# Effective-medium theorem for adsorption

## Statement

An atom of nuclear charge number $Z$ is placed at $\mathbf R$ in or on a host. Its embedding energy $\Delta E$ is the energy of host plus atom, minus that of the host, minus that of the free atom. The same atom in a uniform electron gas of density $\bar n$ has the embedding energy $\Delta E_{\rm hom}(\bar n)$.

**(i) Energy.** Under premises 1–4 below,

$$\Delta E=\Delta E_{\rm hom}(\bar n)+E_{\rm es}+E_{\rm 1e}+O(2),$$

$$E_{\rm es}=\int_a\Delta\phi\,(\bar n-p_h)\,d^3r,$$

$$E_{\rm 1e}=\Delta B_h-\Delta B_{\rm hom}-\int_a (v_h-\bar v)\,\Delta n\,d^3r .$$

The first correction is electrostatic and the second comes from the sums of one-electron energies. $O(2)$ stands for terms of second order in the density deviations.

**(ii) Position.** In (ii), (iii) and the corollary below, the terms $O(2)$ are neglected. Let the remaining right-hand side depend on the position through $\bar n$ alone, and call it $W(\bar n)$. Let $W$ have a single minimum, at $n_0$. If the host density falls as $e^{-\beta z}$ and $\bar n$ passes through $n_0$, the atom has its lowest energy along $z$ where $\bar n=n_0$. When the sum of the two corrections is constant, $n_0$ is the minimum of $\Delta E_{\rm hom}$ itself.

**(iii) Normal frequency.** For an atom of mass $M$ and a rigid host,

$$M\omega^2=\beta^2n_0^2\,W''(n_0),$$

and $W''=\Delta E_{\rm hom}''$ when the sum of the corrections is constant.

## Conventions and premises

Densities count particles per volume, and potentials are potential energies of an electron. With $k=e^2/4\pi\varepsilon_0$, a density $\rho$ of electrons minus positive charges gives the potential

$$\phi[\rho](\mathbf r)=k\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .$$

The subscript $h$ marks the host without the atom: electron density $n_h$, positive charge density $p_h$, electrostatic potential $\phi_h$ and effective potential $v_h$. A bar marks the uniform medium. Self-energies of point nuclei are left out throughout.

1. **Functional.** Energies follow from Kohn–Sham theory without spin polarisation and with a local exchange-correlation energy $\int f(n)\,d^3r$. Its derivative is $\mu(n)=f'(n)$. The systems are large but finite, with a fixed electron number and a gap between the highest occupied and the lowest empty level. The functionals are twice differentiable at the densities and potentials used.

2. **Medium.** The medium is a neutral block of electron gas on a positive background. In a sphere $a$ around the atom's site, its electron density and its background density both equal $\bar n$, and its electrostatic potential is constant.

3. **Trial cloud.** A fixed spherical electron cloud $\Delta n$ with $Z$ electrons lies inside $a$. With the nucleus it forms the neutral charge $\Delta\rho=\Delta n-Z\delta(\mathbf r-\mathbf R)$. By Gauss's law its potential $\Delta\phi=\phi[\Delta\rho]$ vanishes outside $a$. The cloud satisfies $\int r^2\Delta n\,d^3r>0$, with $r$ measured from the nucleus, and it leaves the total densities positive in $a$.

4. **Small deviations.** Three deviations are treated as small: $u=n_h-\bar n$ inside $a$; $\eta$, the true density of host plus atom minus $n_h+\Delta n$; and $\bar\eta$, the true density of medium plus atom minus the medium's density plus $\Delta n$.

The density $\bar n$ is the average

$$\bar n(\mathbf R)=\int_a w\,n_h\,d^3r,\qquad w=\frac{\Delta\phi}{\int_a\Delta\phi\,d^3r}.$$

It follows that $\int_a\Delta\phi\,u\,d^3r=0$.

The trial change of the effective potential is

$$\Delta v=\Delta\phi+\mu(\bar n+\Delta n)-\mu(\bar n),$$

which vanishes outside $a$. $B_N[v]$ denotes the sum of the $N$ lowest one-electron energies in the potential $v$, with spin counted. The changes in the statement are

$$\Delta B_h=B_{N+Z}[v_h+\Delta v]-B_N[v_h],$$

$$\Delta B_{\rm hom}=B_{\bar N+Z}[\bar v+\Delta v]-B_{\bar N}[\bar v].$$

## Proof of (i)

### Step 1: a functional stationary in density and potential

For a system with positive charge density $p$, define

$$\mathcal E[n,v]=B_N[v]-\int vn\,d^3r+U[n-p]+\int f(n)\,d^3r,$$

where

$$U[\rho]=\tfrac12\int\rho\,\phi[\rho]\,d^3r .$$

First-order perturbation theory gives $\delta B_N=\int n_v\,\delta v\,d^3r$, where $n_v$ is the density of the occupied states in $v$. The first variation is therefore

$$\delta\mathcal E=\int(n_v-n)\,\delta v\,d^3r+\int\big(-v+\phi[n-p]+\mu(n)\big)\,\delta n\,d^3r .$$

Both brackets vanish at the self-consistent solution. There $B_N-\int vn\,d^3r$ is the kinetic energy, so $\mathcal E$ equals the total energy. A trial pair $(n,v)$ thus gives the energy with an error of second order in its deviations.

### Step 2: the trial pairs

For host plus atom take $(n_h+\Delta n,\;v_h+\Delta v)$. For medium plus atom take the medium's density plus $\Delta n$, and $\bar v+\Delta v$. Both trial densities contain the right number of electrons.

The density deviation of the first pair is $\eta$. Its potential deviation is

$$\phi[\eta]+\mu(n_h+\Delta n+\eta)-\mu(n_h+\Delta n)+X,$$

$$X=[\mu(n_h+\Delta n)-\mu(n_h)]-[\mu(\bar n+\Delta n)-\mu(\bar n)] .$$

$X$ is zero for $u=0$, so this deviation is of first order in $\eta$ and $u$. In the medium the corresponding deviation is of first order in $\bar\eta$. By Step 1, both energy errors are of second order.

### Step 3: subtract the medium from the host

The host and the medium without the atom are self-consistent, so their own energies carry no error. The free-atom energy cancels in $\Delta E-\Delta E_{\rm hom}$. Four contributions remain.

*One-electron sums.* They contribute $\Delta B_h-\Delta B_{\rm hom}$.

*Products of potential and density.* In the host, the atom changes $vn$ by $v_h\Delta n+\Delta v\,n_h+\Delta v\,\Delta n$. Subtracting the same expression for the medium gives the contribution

$$-\int_a(v_h-\bar v)\,\Delta n\,d^3r-\int_a\Delta v\,u\,d^3r .$$

*Electrostatics.* In the host, $U$ changes by $\int\phi_h\Delta\rho\,d^3r+U[\Delta\rho]$. In the medium the first term vanishes, because the potential is constant in $a$ and $\Delta\rho$ is neutral. The terms $U[\Delta\rho]$ cancel. Since the Coulomb kernel is symmetric, the contribution is

$$\int\phi_h\,\Delta\rho\,d^3r=\int_a\Delta\phi\,(n_h-p_h)\,d^3r .$$

*Exchange and correlation.* Expansion in $u$ gives

$$\int_a\big[f(n_h+\Delta n)-f(n_h)-f(\bar n+\Delta n)+f(\bar n)\big]d^3r$$

$$=\int_a\big[\mu(\bar n+\Delta n)-\mu(\bar n)\big]u\,d^3r+O(u^2).$$

### Step 4: collect the terms

Insert the definition of $\Delta v$ into $-\int_a\Delta v\,u\,d^3r$. Its exchange-correlation part cancels the last contribution of Step 3 to first order, and $-\int_a\Delta\phi\,u\,d^3r$ remains. Adding the electrostatic contribution gives

$$\int_a\Delta\phi\,(n_h-p_h)\,d^3r-\int_a\Delta\phi\,(n_h-\bar n)\,d^3r=\int_a\Delta\phi\,(\bar n-p_h)\,d^3r=E_{\rm es}.$$

The one-electron sums and the term with $v_h-\bar v$ form $E_{\rm 1e}$. This proves (i). $\square$

### Two consequences

**Sign of the electrostatic correction.** Poisson's equation reads $\nabla^2\Delta\phi=-4\pi k\,\Delta\rho$, and $\nabla^2r^2=6$. Two partial integrations, whose boundary terms vanish outside $a$, give

$$\int_a\Delta\phi\,d^3r=\tfrac16\int r^2\,\nabla^2\Delta\phi\,d^3r=-\frac{2\pi k}{3}\int r^2\,\Delta n\,d^3r .$$

The nucleus drops out because it lies at $r=0$. By premise 3 the integral is negative, so the weight $w$ is well defined. If no host nucleus lies in $a$, then $p_h=0$ there and

$$E_{\rm es}=-\frac{2\pi k}{3}\,\bar n\int r^2\,\Delta n\,d^3r<0 .$$

This correction depends on position through $\bar n$ alone, as (ii) requires.

**Hosts close to the medium everywhere.** Suppose $N=\bar N$ and $v_h-\bar v$ is small in all space. First-order perturbation theory then gives

$$\Delta B_h-\Delta B_{\rm hom}=\int(v_h-\bar v)\,\Delta n\,d^3r+O(2),$$

so $E_{\rm 1e}$ is itself of second order. At a surface the potential on the vacuum side is not close to that of the medium, and $E_{\rm 1e}$ is kept in full.

## Proof of (ii) and (iii)

Let $n_h=n_s e^{-\beta z}$ throughout $a$ for all positions considered. Write a point of $a$ as $\mathbf R+\mathbf r$, with $\theta$ the angle between $\mathbf r$ and the outward normal. The average over directions is

$$\tfrac12\int_{-1}^{1}e^{-\beta r\cos\theta}\,d(\cos\theta)=\frac{\sinh\beta r}{\beta r}.$$

Hence

$$\bar n(z)=S\,n_s\,e^{-\beta z},\qquad S=\int_a w(r)\,\frac{\sinh\beta r}{\beta r}\,d^3r .$$

The trial cloud is fixed, so $S$ does not depend on $z$, and the averaged density decays with the same $\beta$ as the host density.

With the terms $O(2)$ neglected, the energy along the normal is $W(\bar n(z))$. Since $\bar n(z)$ is monotonic, it takes the value $n_0$ at one height $z_0$, and the energy is lowest there. This is (ii).

Differentiating twice gives

$$\frac{d^2W}{dz^2}=W''(\bar n)\left(\frac{d\bar n}{dz}\right)^2+W'(\bar n)\,\frac{d^2\bar n}{dz^2}.$$

At $z_0$ the second term vanishes because $W'(n_0)=0$, and $d\bar n/dz=-\beta n_0$. The force constant is $\beta^2n_0^2W''(n_0)$. For small motion with a rigid host it equals $M\omega^2$, which is (iii). $\square$

## Corollary: a bulk interstitial site

Let the same function $W$ hold at an interstitial site of cubic symmetry, where the averaged density is $n_i$. The energy of the interstitial atom relative to the surface atom is

$$E_i-E_s=W(n_i)-W(n_0)\ge0 .$$

Symmetry makes $\nabla\bar n=0$ at the site, so the term with $W''$ drops out. It also makes the matrix of second derivatives of $\bar n$ a multiple of the unit matrix. The force constant in every direction is therefore

$$M\omega_i^2=\tfrac13\,W'(n_i)\,\nabla^2\bar n .$$

The surface frequency rests on the curvature of $W$, and the interstitial frequency on its slope.

For an octahedral site with six host atoms at distance $d$, let $\bar n$ be a sum of six equal terms $c\,e^{-\beta|\mathbf R-\mathbf R_j|}$. Each term has the Laplacian $\beta^2-2\beta/d$ times its value at the site, so

$$M\omega_i^2=\tfrac13\,n_iW'(n_i)\left(\beta^2-\frac{2\beta}{d}\right).$$

## Numerical illustration: H on and in a model of Pd

**Decay constant.** Take an electron at the Fermi level, without momentum along the surface, in a constant vacuum potential that lies higher by the work function $\Phi$. Its wave function falls as $e^{-\kappa z}$ with $\kappa=\sqrt{2m_e\Phi}/\hbar$. The model gives the whole host density the decay of the corresponding $|\psi|^2$:

$$\beta=\frac{2\sqrt{2m_e\Phi}}{\hbar}.$$

The compiled work function of Pd(111), 5.67 eV (Patra 2017), gives $\beta$ = 2.44 Å⁻¹.

**Energy function.** The model uses the assumed form

$$W(n)=-D\left(2\sqrt{\frac{n}{n_0}}-\frac{n}{n_0}\right)$$

with an assumed depth $D$ = 2 eV. It has $W'(n_0)=0$ and $n_0^2W''(n_0)=D/2$. The interstitial density is assumed to be $n_i=x\,n_0$ with $x$ = 2, and the distance to the six neighbours is assumed to be $d$ = 2 Å. The value of $n_0$ drops out of all results below. The mass of H is 1.008 amu.

**Surface.** From (iii), $M\omega^2=\beta^2D/2$ = 95.4 N/m, so $\hbar\omega$ = 157 meV. The atom sits at a distance $\ln x/\beta$ = 0.284 Å outside the plane on which $\bar n$ equals the interstitial value.

**Interstitial.** The energy relative to the surface is

$$E_i-E_s=D\left(\sqrt x-1\right)^2,$$

which is 0.343 eV. With $n_iW'(n_i)=D(x-\sqrt x)$, the force constant is

$$M\omega_i^2=\frac{D}{3}\left(x-\sqrt x\right)\left(\beta^2-\frac{2\beta}{d}\right),$$

which is 22.0 N/m, so $\hbar\omega_i$ = 75.4 meV.

| Quantity in the model | Surface | Interstitial |
|---|---|---|
| $\bar n/n_0$ | 1 | 2 |
| Static energy relative to the surface (eV) | 0 | 0.343 |
| Vibrational quantum (meV) | 157 | 75.4 |

In this model the H atom is bound more strongly at the surface, where it can choose the density $n_0$, than in the interstitial site, where the lattice imposes a higher density. Its normal vibration at the surface is also the stiffer of the two.

The corollary's comparison of the surface and interstitial sites is plotted for the Pd model as the static energy against the displacement of the H atom from each site, with $\Phi$ = 5.67 eV, $D$ = 2 eV, $x$ = 2 and $d$ = 2 Å held fixed. The interstitial minimum lies 0.343 eV above the surface minimum and is the flatter of the two.

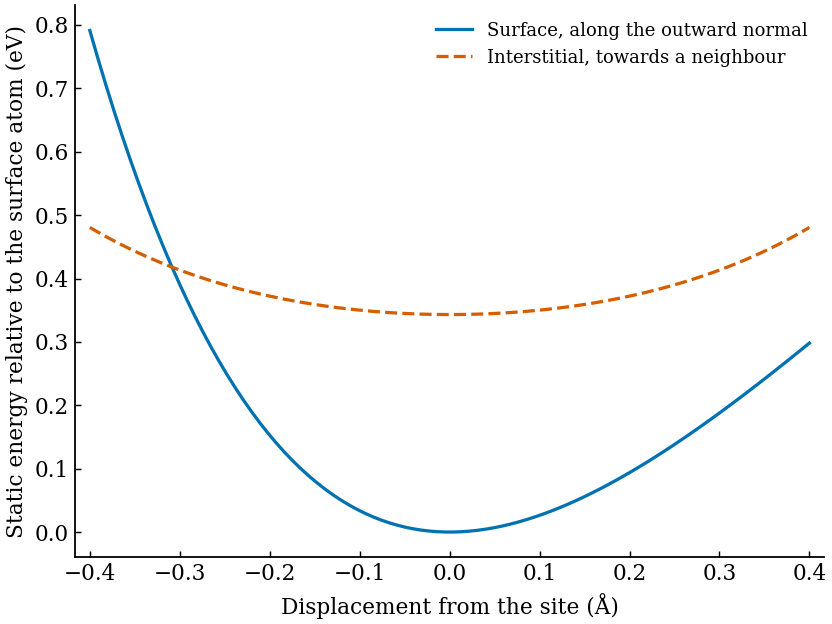

